# Choosing a pass count for remote-phonon mobility

**Problem.** An electron sheet lies a distance $d$ from a polar oxide ($a_0$ is the Bohr radius). Its mobility at 300 K, limited by one unscreened interface phonon, comes from iterating the linearised Boltzmann equation. Choose one pass count for a survey up to $d=40\,a_0$, first for a rough map (error below 20%), then for final values (error below 5%).

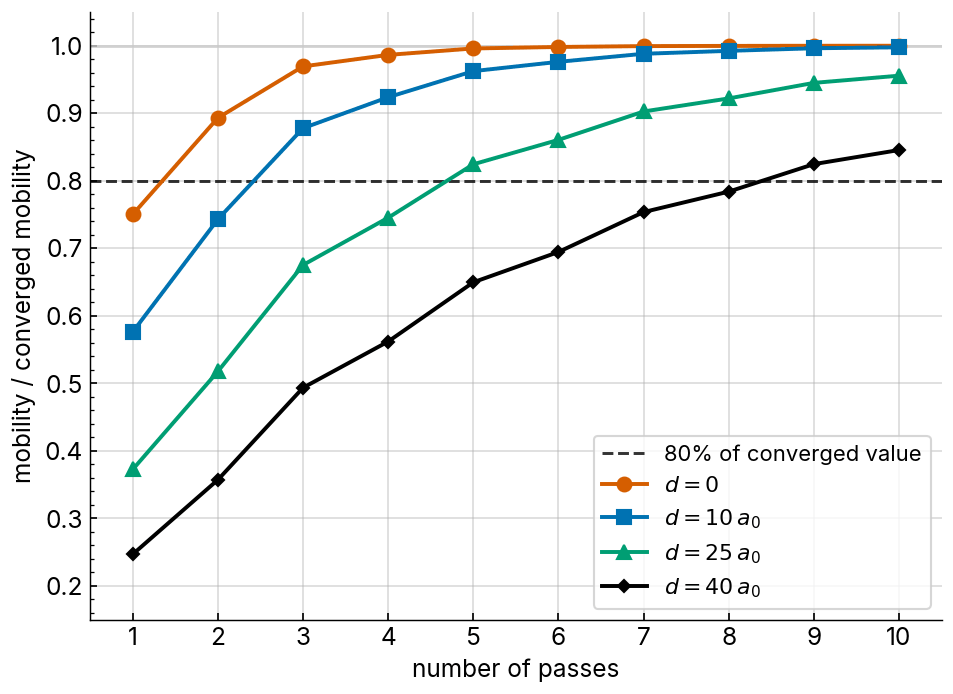

**Rough map.** The black curve sets the cost. Use the pass number of its first diamond above the dashed line; every other curve is already higher there.

**Final values.** Black misses 95% within the plot, so extrapolate its shortfall from 1. Its steps alternate between larger and smaller, so compare every second pass:

| Pass | 6 | 8 | 10 |
|---|---:|---:|---:|
| Shortfall | 0.31 | 0.22 | 0.155 |

Two passes leave about 0.7 of the error. After $n$ further pairs,

$$0.155\times0.7^n<0.05 .$$

Three pairs leave 0.053; four leave 0.037. **Choose 18 passes**, then run two more as a check: the mobility should rise by only about 1%.

**Why distance costs passes.** Remote phonons scatter mostly forward. The first pass counts each event as a complete loss of momentum; later passes restore what was kept.